# Saturation density of tungsten islands that grow only by direct deposition

## Model and result

Tungsten islands form on a flat titanium nitride surface. Premises:

1. At $t=0$ the surface is bare. Nuclei of zero size appear on bare ground at random, independently of each other, at a constant rate $I$ per bare area and time.
2. Material joins an island only where it lands on that island. The islands take nothing from the bare ground, so $I$ is the same at any distance from an island.
3. Each island is a hemisphere and gains a volume $v$ per time and unit area of its free surface. From $\frac{d}{dt}\left(\frac{2\pi}{3}r^3\right)=2\pi r^2 v$ follows $\dot r=v$. The footprint is a circle of radius $v(t-t_i)$ for birth time $t_i$.
4. Where footprints touch, growth stops at the contact; free parts of the edge go on at $v$. Islands neither move nor merge into one, so each keeps its count of one.

The number of islands per substrate area, once no bare ground is left, is

$$N_{\rm sat}=\Gamma\!\left(\tfrac43\right)\left(\frac{3}{\pi}\right)^{1/3}\left(\frac{I}{v}\right)^{2/3}.$$

The numerical prefactor is 0.8794.

**Phantom nuclei.** Let nuclei also appear on covered ground at rate $I$, and let them grow as circles too. All nuclei $(\mathbf x_i,t_i)$ then form a uniform Poisson process in the plane and time. Suppose nucleus $j$ is born inside circle $i$, so $|\mathbf x_i-\mathbf x_j|<v(t_j-t_i)$. For any point $\mathbf y$ in circle $j$ at time $t$,

$$|\mathbf y-\mathbf x_i|\le|\mathbf y-\mathbf x_j|+|\mathbf x_j-\mathbf x_i|<v(t-t_j)+v(t_j-t_i)=v(t-t_i).$$

Circle $i$ thus reached $\mathbf y$ earlier. Phantoms change neither the covered area nor the ownership of any point. They are left out of $N_{\rm sat}$.

## Route A: balance of the moving edge

Let $u(t)$ be the bare fraction of the surface, with $u(0)=1$.

**Step 1: total edge.** Count the full perimeter of every circle, phantoms and overlaps included. Per substrate area it is

$$\int_0^t I\,2\pi v(t-t')\,dt'=\pi I v t^2 .$$

**Step 2: free edge.** A point on the perimeter of one circle is free if no other circle covers it. In a Poisson process, the other nuclei have the same statistics whether or not a nucleus is given at one place and time. The point is therefore free with probability $u(t)$, and the free edge per area is

$$\ell(t)=\pi I v t^2\,u(t).$$

**Step 3: bare fraction.** New nuclei have zero area, so ground is lost only at the free edge, which advances at $v$:

$$\frac{du}{dt}=-v\,\ell=-\pi I v^2t^2u
\quad\Rightarrow\quad
u(t)=\exp\!\left(-\frac{\pi}{3}Iv^2t^3\right).$$

**Step 4: count.** Real islands appear at the rate $Iu$ per substrate area. Define

$$\tau=\left(\frac{3}{\pi I v^2}\right)^{1/3},\qquad u=e^{-(t/\tau)^3}.$$

With $s=(t/\tau)^3$,

$$N_{\rm sat}=I\int_0^\infty u\,dt=\frac{I\tau}{3}\int_0^\infty s^{-2/3}e^{-s}\,ds=\frac{I\tau}{3}\,\Gamma\!\left(\tfrac13\right)=I\tau\,\Gamma\!\left(\tfrac43\right).$$

Since $I\tau=(3/\pi)^{1/3}(I/v)^{2/3}$, this is the stated result.

## Route B: counting triple junctions

This route looks at the finished film and does not integrate the birth rate of islands. Each island owns the cell of points that it reached first.

**Step 1: topology.** Take a periodic square of area $S$, large enough that the cells have the geometry of the plane, and let $S\to\infty$ at the end.

- *Cells are simply connected.* Let $T_i(\mathbf x)=t_i+|\mathbf x-\mathbf x_i|/v$ be the arrival time. If $i$ owns $\mathbf x$, take $\mathbf y$ on the segment from $\mathbf x_i$ to $\mathbf x$. For any $j$,
$$T_j(\mathbf y)\ge T_j(\mathbf x)-\frac{|\mathbf x-\mathbf y|}{v}\ge T_i(\mathbf x)-\frac{|\mathbf x-\mathbf y|}{v}=T_i(\mathbf y).$$
So $i$ owns the whole segment, and the cell has no holes.
- *Boundaries have junctions.* Between two cells $|\mathbf x-\mathbf x_i|-|\mathbf x-\mathbf x_j|$ is constant. This is a line or one hyperbola branch, neither of which closes on itself. Each cell boundary therefore contains junctions.
- *Three cells meet at a junction.* A fourth simultaneous arrival would need one more equation to hold, which has probability zero.

For $V$ junctions, $E$ edges and $F$ cells, Euler's formula on the periodic square is $V-E+F=0$. Each junction ends three edges and each edge has two ends, so $E/V=3/2$. Hence $F=V/2$, and with $n_V=V/S$

$$N_{\rm sat}=\tfrac12 n_V .$$

**Step 2: condition for a junction.** Three nuclei make a junction at $\mathbf x$ and time $t$ if all three arrive there at $t$ and no other nucleus arrives earlier. This suffices: let $\mathbf n_i$ be the unit vectors from $\mathbf x$ to the nuclei. Near $\mathbf x$, at displacement $\boldsymbol\delta$, the first arrival belongs to the largest $\mathbf n_i\cdot\boldsymbol\delta$. Three different unit vectors each win in one sector.

An earlier arrival needs a nucleus in the space-time cone $|\mathbf x'-\mathbf x|<v(t-t')$, $0<t'<t$. The mean number there is

$$\int_0^t I\pi v^2(t-t')^2dt'=\frac{\pi}{3}Iv^2t^3,$$

so the cone is empty with the Poisson probability $e^{-\pi Iv^2t^3/3}$.

**Step 3: change of variables.** Write

$$\mathbf x_i=\mathbf x+r_i\mathbf n_i,\qquad t_i=t-\frac{r_i}{v},\qquad \mathbf n_i=(\cos\theta_i,\sin\theta_i).$$

The nine coordinates of three nuclei become $\mathbf x,t,r_i,\theta_i$. For each $i$, with $\mathbf m_i\perp\mathbf n_i$ a unit vector,

$$\mathbf n_i\cdot d\mathbf x_i+v\,dt_i=\mathbf n_i\cdot d\mathbf x+v\,dt,$$
$$\mathbf m_i\cdot d\mathbf x_i=\mathbf m_i\cdot d\mathbf x+r_i\,d\theta_i,\qquad dt_i=dt-\frac{dr_i}{v}.$$

The combinations on the left have unit determinant with respect to $(d\mathbf x_i,dt_i)$. The first line contains neither $dr_i$ nor $d\theta_i$, so the Jacobian factorises:

$$\prod_i d^2x_i\,dt_i=\frac{r_1r_2r_3}{v^2}\,|D|\;d^2x\,dt\prod_i dr_i\,d\theta_i,$$

where $D$ is the determinant with rows $(\cos\theta_i,\sin\theta_i,1)$.

**Step 4: angles.** By rotation set $\theta_1=0$, $\theta_2=2a$, $\theta_3=2b$ with $0<a,b<\pi$. Then $|D|=4\sin a\sin b\,|\sin(b-a)|$. The integral over $\theta_1$ gives $2\pi$, and $d\theta_2d\theta_3=4\,da\,db$. The halves $a<b$ and $a>b$ are equal, so

$$\int_0^\pi\!\!\int_0^\pi\sin a\sin b\,|\sin(b-a)|\,da\,db=\int_0^\pi\left(\sin^2b-\tfrac b2\sin2b\right)db=\frac{3\pi}{4},$$

$$\int|D|\,d\theta_1d\theta_2d\theta_3=2\pi\cdot4\cdot4\cdot\frac{3\pi}{4}=24\pi^2 .$$

**Step 5: junction density.** Each radius runs from $0$ to $vt$ and gives $\int r\,dr=v^2t^2/2$. A factor $1/3!$ removes permutations of the three nuclei. Per unit area,

$$n_V=\frac{I^3}{6}\int_0^\infty\frac{1}{v^2}\left(\frac{v^2t^2}{2}\right)^3 24\pi^2\,e^{-\pi Iv^2t^3/3}\,dt=\frac{\pi^2I^3v^4}{2}\int_0^\infty t^6e^{-(t/\tau)^3}dt .$$

The time integral is $\frac13\Gamma(\frac73)\tau^7=\frac49\Gamma(\frac43)\tau^7$, and $\pi^2I^2v^4=9/\tau^6$. Thus

$$n_V=\frac{9I}{2\tau^6}\cdot\frac49\,\Gamma\!\left(\tfrac43\right)\tau^7=2I\tau\,\Gamma\!\left(\tfrac43\right),\qquad N_{\rm sat}=\tfrac12n_V=I\tau\,\Gamma\!\left(\tfrac43\right).$$

This agrees with Route A.

## Numbers for the model

Take an assumed nucleation rate $I$ = 10¹⁰ cm$^{-2}$ s$^{-1}$ and an assumed radial speed $v$ = 1 nm/s.

| Quantity | Model value |
|---|---|
| time $\tau$, at which $u=1/e$ | 21.2 s |
| share of the final islands born by $\tau$ | 90.4 % |
| $N_{\rm sat}$ | 1.89 × 10¹¹ cm$^{-2}$ |
| mean final footprint $1/N_{\rm sat}$ | 528 nm$^2$ |
| length $N_{\rm sat}^{-1/2}$ | 23.0 nm |

An eightfold $I$ at fixed $v$ gives four times as many islands. An eightfold $v$ at fixed $I$ gives a quarter as many.

The bare fraction $u$ and the share of the final islands already born are plotted against time for $I$ = 10¹⁰ cm$^{-2}$ s$^{-1}$ and $v$ = 1 nm/s. At $\tau$ the share born has reached 90.4 %, while 36.8 % of the surface is still bare. After that the remaining ground is covered almost entirely by islands that already exist.

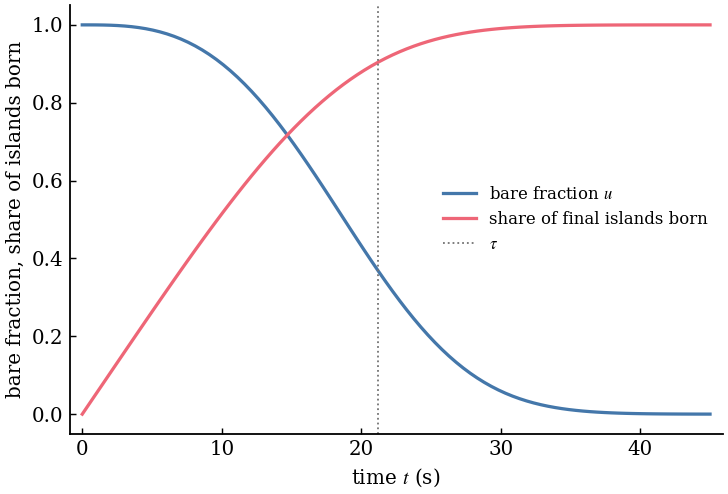

## What each route assumes

**Both routes** use premises 1 to 4: independent nucleation at constant $I$ on bare ground, circular footprints with one common constant $v$, no capture of material from bare ground, and a surface large enough to ignore its border. They share this physical model, so their agreement checks the mathematics and not the premises.

**Route A** further uses

- the independence of one given nucleus from all others, to obtain the free edge;
- the balance between lost bare area and the advance of that edge;
- the birth rate $Iu$ of real islands, integrated over time.

It needs no information on the shape or topology of the final cells.

**Route B** further uses

- the independence of three given nuclei from all others, and the Poisson probability of an empty cone;
- simply connected cells and threefold junctions, both derived from the common speed $v$ and random nucleation;
- Euler's formula, to turn junctions into islands.

It needs neither the edge balance nor the time integral of $Iu$.